The manuscript concludes that the $x$ and $x^2-y^2$ channels are attenuated equally in any tunnel barrier with the mirror symmetries of a square lattice. The argument links a length in the barrier plane, the spacing of nodal walls, to a decay constant, which would be obtained from the fall of the density with depth. The link is sound for the barrier drawn here, but it doesn't extend to every barrier with these symmetries. Comparing the two channels in another barrier takes information that the figure doesn't contain.

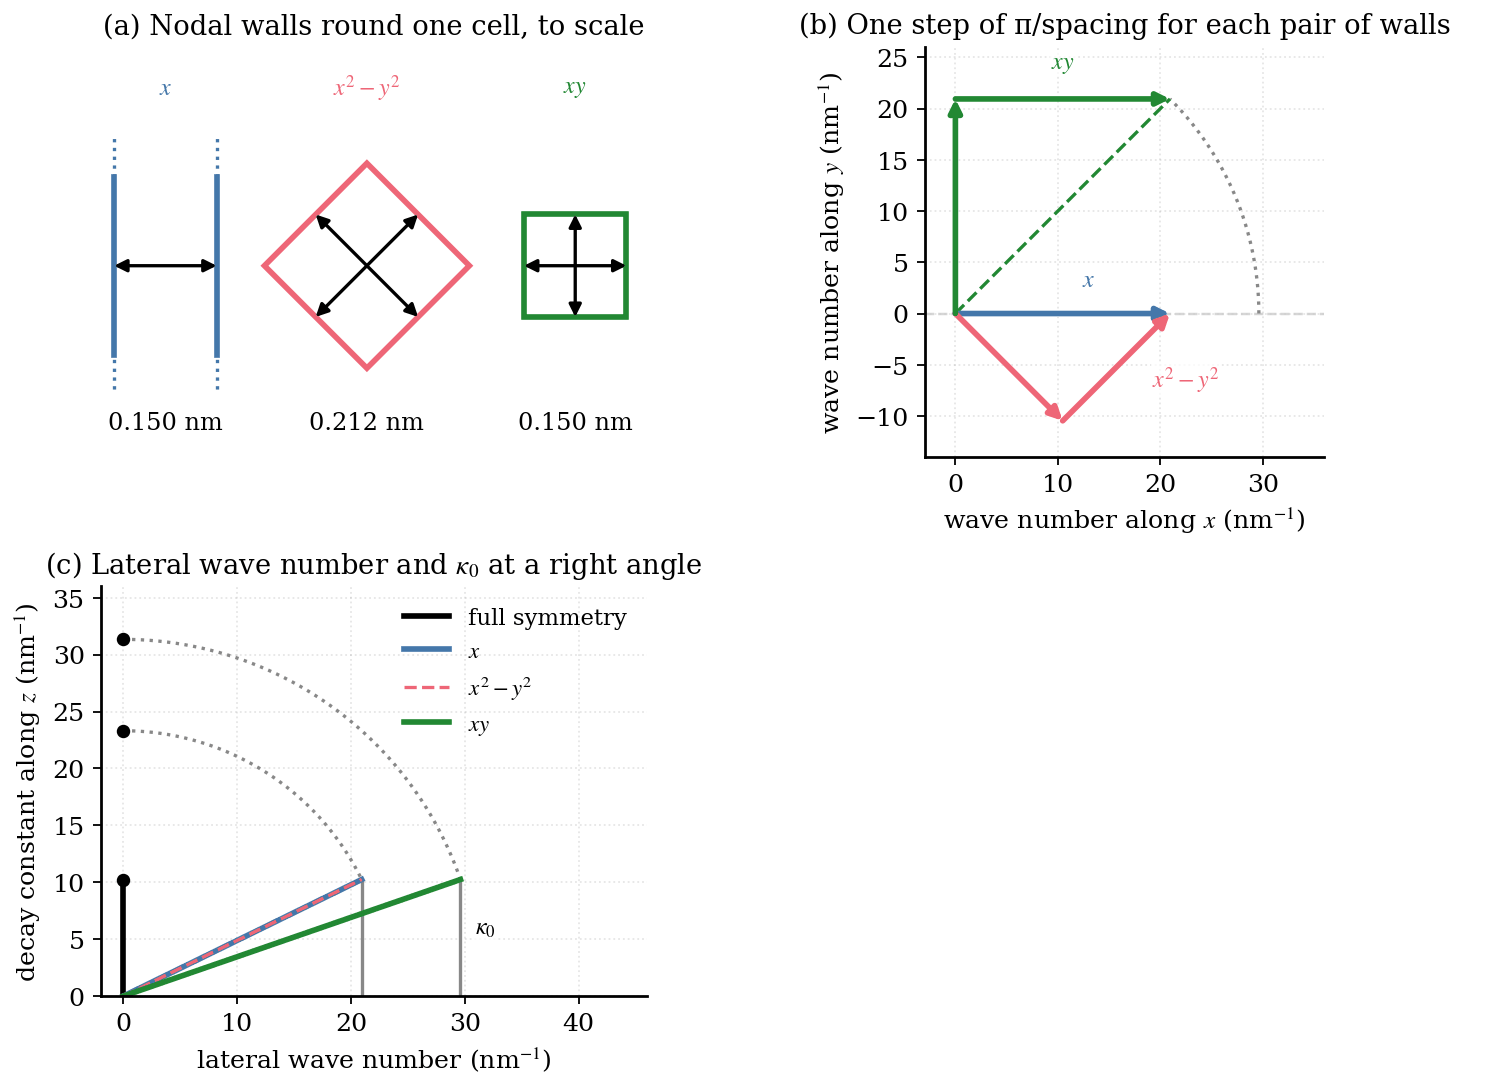

The figure describes free electrons at zero lateral Bloch vector, with a lateral period of 0.30 nm and a flat barrier 4.00 eV above the electron energy. Each channel is represented by its slowest-decaying state. For this model, panel (b) makes the case well. The two salmon steps are each shorter than the blue one, because the diamond's walls are farther apart, yet together they end at the blue arrowhead. Panel (c) then combines this lateral wave number $q$ with $\kappa_0$, the decay constant without lateral oscillation:

$$\kappa^2=\kappa_0^2+q^2.$$

The dotted arc carries the resulting length $\kappa$ to the vertical axis, where both channels share the middle black dot.

My objection concerns the grey uprights in panel (c). They have the same height because every state meets the same potential, wherever in the plane its density lies. The mirror symmetries don't guarantee this. They fix the walls in panel (a), but leave the potential between those walls free to vary.

A simple test is to add a corrugation $W\cos(2\pi x/a)\cos(2\pi y/a)$, where $a$ is the lateral period, $W=+3.0$ eV, and the origin lies at a corner of the diamond. All walls stay where they are drawn. The potential now has a valley at the centre of the diamond, where the black arrows cross and the density of the $x^2-y^2$ state is greatest. To first order, this state sees a barrier lower by $W/2$, so its upright shrinks to

$$\sqrt{\frac{2.50\ \text{eV}}{0.0381\ \text{eV nm}^2}}\approx 8.1\ \text{nm}^{-1}.$$

The $x$ state has a density that is uniform along $y$. It samples hills and valleys equally, and its upright is unchanged to this order.

Redraw the salmon triangle with the shorter upright and the old base. Its hypotenuse falls short of the middle dot's height by about 0.9 nm⁻¹. Since the density decays as $e^{-2\kappa z}$, where $z$ is the depth, the $x^2-y^2$ density after 1 nm exceeds that of $x$ by a factor of nearly 6, for equal starting densities. A numerical solution of the corrugated model gives 5.6. With $W=-3.0$ eV the valley becomes a hill and the ratio drops to 0.19. The same wall spacings are therefore compatible with either order of decay.

One part of the ordering is more robust. The $xy$ state keeps the walls of the $x$ state and adds a second set, which cuts the blue strip into green squares. As long as the potential doesn't vary along the tunnelling direction, this extra confinement always raises the lowest lateral energy, so $xy$ must decay faster than $x$, corrugated or not. No such argument ranks $x$ against $x^2-y^2$, since neither set of walls contains the other.

I therefore ask the authors to restrict the claim of equal decay to laterally flat barriers. If they wish to compare the two channels in a particular barrier that isn't flat, they will need:

1. **The lateral potential, including the sign of its corrugation.** The lowest lateral energy of each symmetry should be calculated in this potential. Wall spacings alone can't provide it.
2. **For a crystalline oxide, the complex band structure at zero lateral Bloch vector.** There the potential also varies along the tunnelling direction, so the right triangle of panel (c) no longer applies, and even the order of $x$ and $xy$ needs to be checked.
3. **For an experimental test, a thickness series that selects both the symmetry and zero lateral Bloch vector.** At other lateral vectors the mirrors generally no longer keep out slower components, which would dominate the current through a thick barrier. With both selected, the logarithm of the transmission falls with slope $-2\kappa$ at large thickness, while the matching at the interfaces affects only the intercept.